# Unequal lifetimes and the power-law tail of reversible geminate proton recombination

An excited photoacid can release a proton and leave its conjugate base behind, still excited. The proton drifts and diffuses in the Coulomb field of that base and can bind to it again, which restores the excited acid. This return to the original partner is reversible geminate recombination. If acid and base have the same excited-state lifetime $\tau$, the acid fluorescence $I(t)$, normalised to $I(0)=1$, has the tail

$$I(t)\,e^{t/\tau}\simeq\frac{K}{(4\pi Dt)^{3/2}}. \tag{1}$$

Here $D$ is the relative diffusion coefficient and $K$ is the association constant of the pair, a volume. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $t\to\infty$.

The assumption to be dropped is the equality of the two lifetimes. The size of the resulting correction is set by the difference of the two decay rates, multiplied by the mean total time that the proton would spend bound if the pair did not decay.

## The drift–diffusion model

The premises are these:

- One isolated pair moves in an unbounded three-dimensional solvent with uniform relative permittivity $\varepsilon$, temperature $T$ and constant $D$. There are no screening ions.
- The partners react at a contact distance $a$. The acid dissociates with rate constant $k_d$ (per time), and the pair recombines with rate constant $k_a$ (volume per time).
- The excited acid decays with lifetime $\tau_A$. The excited base decays with lifetime $\tau_B$, whatever the position of the proton. A pair that has decayed leaves the problem.
- A short pulse prepares the bound, excited acid at $t=0$. Its radiative rate is constant, so $I(t)$ equals the probability $P(t)$ of finding it bound and excited.

For charge numbers $z_1$ and $z_2$ of opposite sign, the potential energy at separation $r$ is $-k_BT\,R_D/r$. In SI units, with elementary charge $q_e$, the Debye radius $R_D$ and the Boltzmann factor $w$ are

$$R_D=\frac{|z_1z_2|\,q_e^2}{4\pi\varepsilon_0\varepsilon k_BT},\qquad w(r)=e^{R_D/r}.$$

Let $p(r,t)$ be the probability per volume of an excited, dissociated pair. With the Einstein relation between mobility and diffusion coefficient, the outward probability current through a sphere of radius $r$ is

$$J=-4\pi r^2D\left(\frac{\partial p}{\partial r}+\frac{R_D}{r^2}\,p\right)=-4\pi r^2Dw\,\frac{\partial}{\partial r}\frac{p}{w}.$$

The continuity equation for this current is the Debye–Smoluchowski equation. Together with the back-reaction boundary condition and the balance for the acid, it reads

$$\frac{\partial p}{\partial t}=-\frac{1}{4\pi r^2}\frac{\partial J}{\partial r}-\frac{p}{\tau_B},\qquad J(a,t)=k_dP-k_a\,p(a,t),\qquad \frac{dP}{dt}=-J(a,t)-\frac{P}{\tau_A}. \tag{2}$$

Without decay and at zero current, $p/w$ is constant and equals the density far from the base. The ratio of $P$ to this density is the association constant,

$$K=\frac{k_a}{k_d}\,e^{R_D/a}.$$

## Where equal lifetimes enter

Remove the decay of the base from all unknowns by writing

$$P=e^{-t/\tau_B}Q,\qquad p=e^{-t/\tau_B}\,w\,y,\qquad J(a,t)=e^{-t/\tau_B}j.$$

The function $y(r,t)$ is the Slotboom variable of the rescaled density. Equations (2) become

$$w\frac{\partial y}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2w\frac{\partial y}{\partial r}\right),\qquad j=k_d\,[Q-Ky(a,t)],\qquad \frac{dQ}{dt}=-j-\Delta\,Q, \tag{3}$$

with

$$\Delta=\frac1{\tau_A}-\frac1{\tau_B}.$$

The term $-\Delta Q$ is the one place where the lifetimes survive. For equal lifetimes it vanishes, and Eqs. (3) describe a pair that does not decay at all. Call that solution $Q_0(t)$. For $\Delta>0$ the bound state is a sink in the rescaled problem, and for $\Delta<0$ it is a source.

## Solving with the extra term kept

### The transport impedance

A hat denotes the Laplace transform, $\hat Q(s)=\int_0^\infty Q\,e^{-st}dt$, and a prime denotes $d/dr$. No dissociated pairs exist at $t=0$, so the transport equation becomes

$$\frac{D}{r^2}\left(r^2w\,\hat y'\right)'=s\,w\,\hat y. \tag{4}$$

Take the solution that vanishes at infinity, and define the impedance $Z(s)=\hat y(a)/\hat\jmath$. It depends on transport and not on $\Delta$.

Long times correspond to small $s$. Put $\kappa=\sqrt{s/D}$ and let $1/\kappa$ be much larger than both $a$ and $R_D$. For $r\ll1/\kappa$ the right side of Eq. (4) contributes at order $\kappa^2$. Through order $\kappa$ the current is therefore constant, and one integration gives

$$\hat y=\frac{\hat\jmath}{4\pi D}\left[\frac{1-e^{-R_D/r}}{R_D}+B\right]$$

with a constant $B$. For $r\gg R_D$ the factor $w$ tends to 1, and the decaying solution is $Ce^{-\kappa r}/r$.

Both forms hold in the range $R_D\ll r\ll1/\kappa$. There the bracket reduces to $1/r+B$, and the outer solution reduces to $C(1/r-\kappa)$. Matching them gives $C=\hat\jmath/(4\pi D)$ and $B=-\kappa$ to leading order. Setting $r=a$ then yields

$$Z(s)=Z(0)-\frac{\sqrt s}{4\pi D^{3/2}}+o(\sqrt s),\qquad Z(0)=\frac{1-e^{-R_D/a}}{4\pi DR_D}. \tag{5}$$

### The bound state

The boundary condition in Eqs. (3) transforms to $\hat\jmath=k_d(\hat Q-KZ\hat\jmath)$. The acid balance transforms to $(s+\Delta)\hat Q-1=-\hat\jmath$. Eliminating $\hat\jmath$ gives

$$\hat Q(s)=\frac{1}{s+\Delta+k(s)},\qquad \frac1{k(s)}=\frac1{k_d}+KZ(s). \tag{6}$$

Define the escape rate $k_{\rm off}=k(0)$. With $u=R_D/a$, Eq. (5) gives

$$\frac1{k_{\rm off}}=\frac1{k_d}\left[1+\frac{k_a}{4\pi Da}\,\frac{e^u-1}{u}\right]. \tag{7}$$

At $\Delta=0$, Eq. (6) gives $\int_0^\infty Q_0\,dt=1/k_{\rm off}$. Thus $1/k_{\rm off}$ is the mean total time for which a non-decaying pair is bound. The first term in the bracket accounts for the initial stay, and the second for all stays after recombination.

Inserting Eq. (5) into Eq. (6) and expanding in $\sqrt s$ gives

$$k(s)=k_{\rm off}+\frac{Kk_{\rm off}^2}{4\pi D^{3/2}}\sqrt s+o(\sqrt s), \tag{8}$$

$$\hat Q(s)=\frac1{k_{\rm off}+\Delta}-b\sqrt s+o(\sqrt s),\qquad b=\frac{K}{4\pi D^{3/2}}\left(\frac{k_{\rm off}}{k_{\rm off}+\Delta}\right)^2. \tag{9}$$

For $\Delta=0$ the escape rate cancels from $b$. This cancellation is why Eq. (1) contains the rate constants through $K$ alone.

### Back to the time domain

The transform of $tQ(t)$ is $-d\hat Q/ds$, which behaves as $b/(2\sqrt s)$ at small $s$. The transform of $t^{-1/2}$ is $\sqrt{\pi/s}$. Karamata's Tauberian theorem then gives $Q\simeq b/(2\sqrt\pi\,t^{3/2})$, provided that $Q$ is positive and decreasing.

To check this condition, note that Eqs. (3) obey detailed balance, so their rate operator is self-adjoint. Hence $Q$ is a superposition of exponentials $e^{-\lambda t}$ with real $\lambda$ and non-negative weights. A negative $\lambda$ would appear as a singularity of $\hat Q$ at positive $s$.

Multiply Eq. (4) by $4\pi r^2\hat y$, integrate by parts and normalise to $\hat y(a)=1$:

$$\frac1{Z(s)}=\int_a^\infty4\pi r^2w\left(D\,\hat y'^2+s\,\hat y^2\right)dr.$$

For $s>0$ the solution of Eq. (4) minimises this integral, and for each trial function the integral increases with $s$. So $1/Z$, $k(s)$ and the denominator of $\hat Q$ all increase with $s$. If $k_{\rm off}+\Delta>0$, that denominator has no zero at positive $s$, and the theorem applies. The result is

$$\boxed{\,I(t)\,e^{t/\tau_B}\simeq\frac{K}{(4\pi Dt)^{3/2}}\,\frac1{(1+x)^2},\qquad x=\frac{\Delta}{k_{\rm off}}>-1.\,} \tag{10}$$

Equation (1) is the case $x=0$. For unequal lifetimes the exponent stays at $-3/2$, the amplitude changes, and the lifetime to be divided out is that of the base. Multiplying $I(t)$ by $e^{t/\tau_A}$ instead leaves a factor $e^{\Delta t}$, which adds $\Delta\cdot t$ to the slope on a log–log plot.

## The first correction

The amplitude factor separates into a linear part and a remainder:

$$\frac1{(1+x)^2}=1-2x+\frac{x^2(3+2x)}{(1+x)^2}. \tag{11}$$

The first relative correction is therefore $-2\Delta/k_{\rm off}$. An acid that is shorter-lived than its base has a weaker tail. The remainder is positive for nonzero $x>-1$, so the linear form underestimates the amplitude.

The factor 2 can be traced in the time domain. Equation (6) is equivalent to $\hat Q=\hat Q_0/(1+\Delta\hat Q_0)$, whose first-order term is $-\Delta\hat Q_0^2$. A product of transforms is a convolution, so

$$Q(t)=Q_0(t)-\Delta\int_0^tQ_0(t')\,Q_0(t-t')\,dt'+O(\Delta^2).$$

At large $t$ the middle of the integration range contributes at order $t^{-2}$. Each of the two ends contributes $Q_0(t)/k_{\rm off}$, which is of order $t^{-3/2}$. A pair found bound at a late time has thus collected its bound time in two periods: one before it escaped and one after it returned. Each period adds $-\Delta/k_{\rm off}$ to the relative correction.

## Where the power law ends

At $x=-1$ the constant term in the denominator of Eq. (6) vanishes. By Eq. (8), the leading term of $\hat Q$ is then $4\pi D^{3/2}/(Kk_{\rm off}^2\sqrt s)$, and the exponent changes to $-1/2$:

$$I(t)\,e^{t/\tau_B}\simeq\frac{4\sqrt\pi\,D^{3/2}}{Kk_{\rm off}^2\,\sqrt t}.$$

For $x<-1$ the denominator is negative at $s=0$ and increases without bound, so it has one positive zero $s_*$. The fluorescence then ends in a single exponential with rate $1/\tau_B-s_*=1/\tau_A+k(s_*)$. The $t^{-3/2}$ tail therefore requires $1/\tau_A+k_{\rm off}>1/\tau_B$.

## Size of the correction at lower permittivity

Pyranine in water–methanol mixtures is represented here by a model photoacid at $T$ = 300 K. All of the following parameters are assumed, so the results belong to the model and not to the real dye or solvent.

| Parameter | Assumed value |
|---|---|
| Charge numbers $z_1$, $z_2$ | +1, −4 |
| Contact distance $a$ | 0.7 nm |
| Diffusion coefficient $D$ | 5 nm²/ns |
| Dissociation constant $k_d$ | 5 ns⁻¹ |
| Recombination constant $k_a$ | 4 nm³/ns |
| Acid lifetime $\tau_A$ | 4 ns |
| Base lifetime $\tau_B$ | 5 ns |

These lifetimes give $\Delta$ = 0.050 ns⁻¹. The change of solvent is modelled by four assumed permittivities, with every other parameter held fixed. Equations (7) and (10) give the next table. Its last column is the amplitude factor with the two lifetimes interchanged, which reverses the sign of $\Delta$.

| $\varepsilon$ | $R_D$ (nm) | $K$ (nm³) | $1/k_{\rm off}$ (ns) | $x$ | $1-2x$ | $(1+x)^{-2}$ | $(1-x)^{-2}$ |
|---|---|---|---|---|---|---|---|
| 80 | 2.79 | 42.8 | 0.440 | 0.0220 | 0.956 | 0.957 | 1.05 |
| 60 | 3.71 | 161 | 0.887 | 0.0443 | 0.911 | 0.917 | 1.09 |
| 50 | 4.46 | 465 | 1.86 | 0.0929 | 0.814 | 0.837 | 1.22 |
| 40 | 5.57 | 2280 | 6.73 | 0.336 | 0.327 | 0.560 | 2.27 |

The same lifetime mismatch lowers the amplitude by 4.3% at $\varepsilon$ = 80 and by 44% at $\varepsilon$ = 40. The reduction passes 10% at $\varepsilon$ = 56.7. This growth comes from the factor $(e^u-1)/u$ in Eq. (7), with $u\propto1/\varepsilon$. A deeper Coulomb well returns the proton more often, so the pair spends longer decaying at the rate of the acid.

The amplitude factor stays near 1 at high permittivity and leaves it ever more steeply as $\varepsilon$ falls, downward for the shorter-lived acid and upward with the lifetimes interchanged. The curves follow from Eqs. (7) and (10) with $|\Delta|$ = 0.050 ns⁻¹ and the other parameters held at their assumed values. The linear form $1-2x$ follows the full factor closely down to about the marked 10% reduction at $\varepsilon$ = 56.7, and falls increasingly below it at lower permittivity.

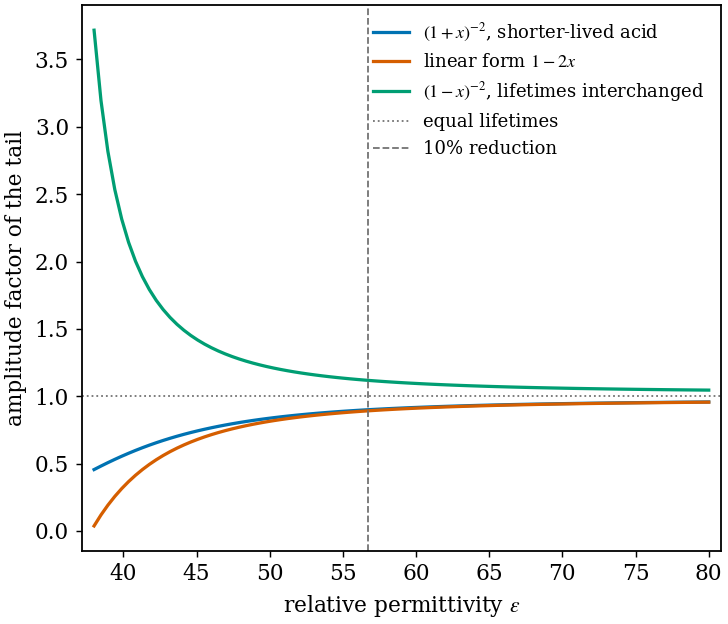

Reading an association constant from the tail with Eq. (1) returns $K/(1+x)^2$ in place of $K$. At $\varepsilon$ = 40 this makes $\log_{10}K$ too small by 0.25. With the lifetimes interchanged, the model reaches the threshold $x=-1$ at $\varepsilon$ = 34.5, and below that permittivity its decay ends exponentially.

## The correction at finite times

A pair that has been bound for a total time $\theta$ up to time $t$ is still excited with probability $e^{-\theta/\tau_A-(t-\theta)/\tau_B}=e^{-t/\tau_B}e^{-\Delta\theta}$. It follows that

$$\frac{Q(t)}{Q_0(t)}=\left\langle e^{-\Delta\theta}\right\rangle,$$

where the average runs over the histories of a non-decaying pair that is bound at time $t$. Since $0\le\theta\le t$, the ratio lies between $e^{-\Delta t}$ and 1 for $\Delta>0$. It cannot fall to its limit $(1+x)^{-2}$ before the time $2\ln(1+x)/\Delta$, which is 11.6 ns at $\varepsilon$ = 40.

To obtain the ratio itself, discretise Eqs. (3) on 73 nodes $r_i=a\,e^{ih}$, with $i$ counted from 0 and $h$ = 0.1. Set $y=0$ at the next node outward. Each node has the volume $4\pi r_i^3h$, halved at contact. The current between neighbours is taken from the stationary solution of Eq. (4):

$$j_{i\to i+1}=\frac{4\pi DR_D\,(y_i-y_{i+1})}{e^{-R_D/r_{i+1}}-e^{-R_D/r_i}}.$$

Diagonalising the resulting rate matrix for $\varepsilon$ = 40 gives these values.

| $t$ (ns) | 5 | 20 | 100 | 500 | 5000 | Limit from Eq. (10) |
|---|---|---|---|---|---|---|
| $Q/Q_0$ | 0.91 | 0.75 | 0.53 | 0.55 | 0.56 | 0.56 |

The ratio starts above its limit, falls below it, and agrees with it to within 1% at the last tabulated time. At 100 ns it is still below the limit, while the factor $e^{-t/\tau_B}$ in the measured signal has already dropped to 2.1 × 10⁻⁹. For this model at $\varepsilon$ = 40, Eq. (10) therefore gives the amplitude of the limiting tail, and the correction during the first several lifetimes has to be taken from Eqs. (3) with $\Delta$ retained.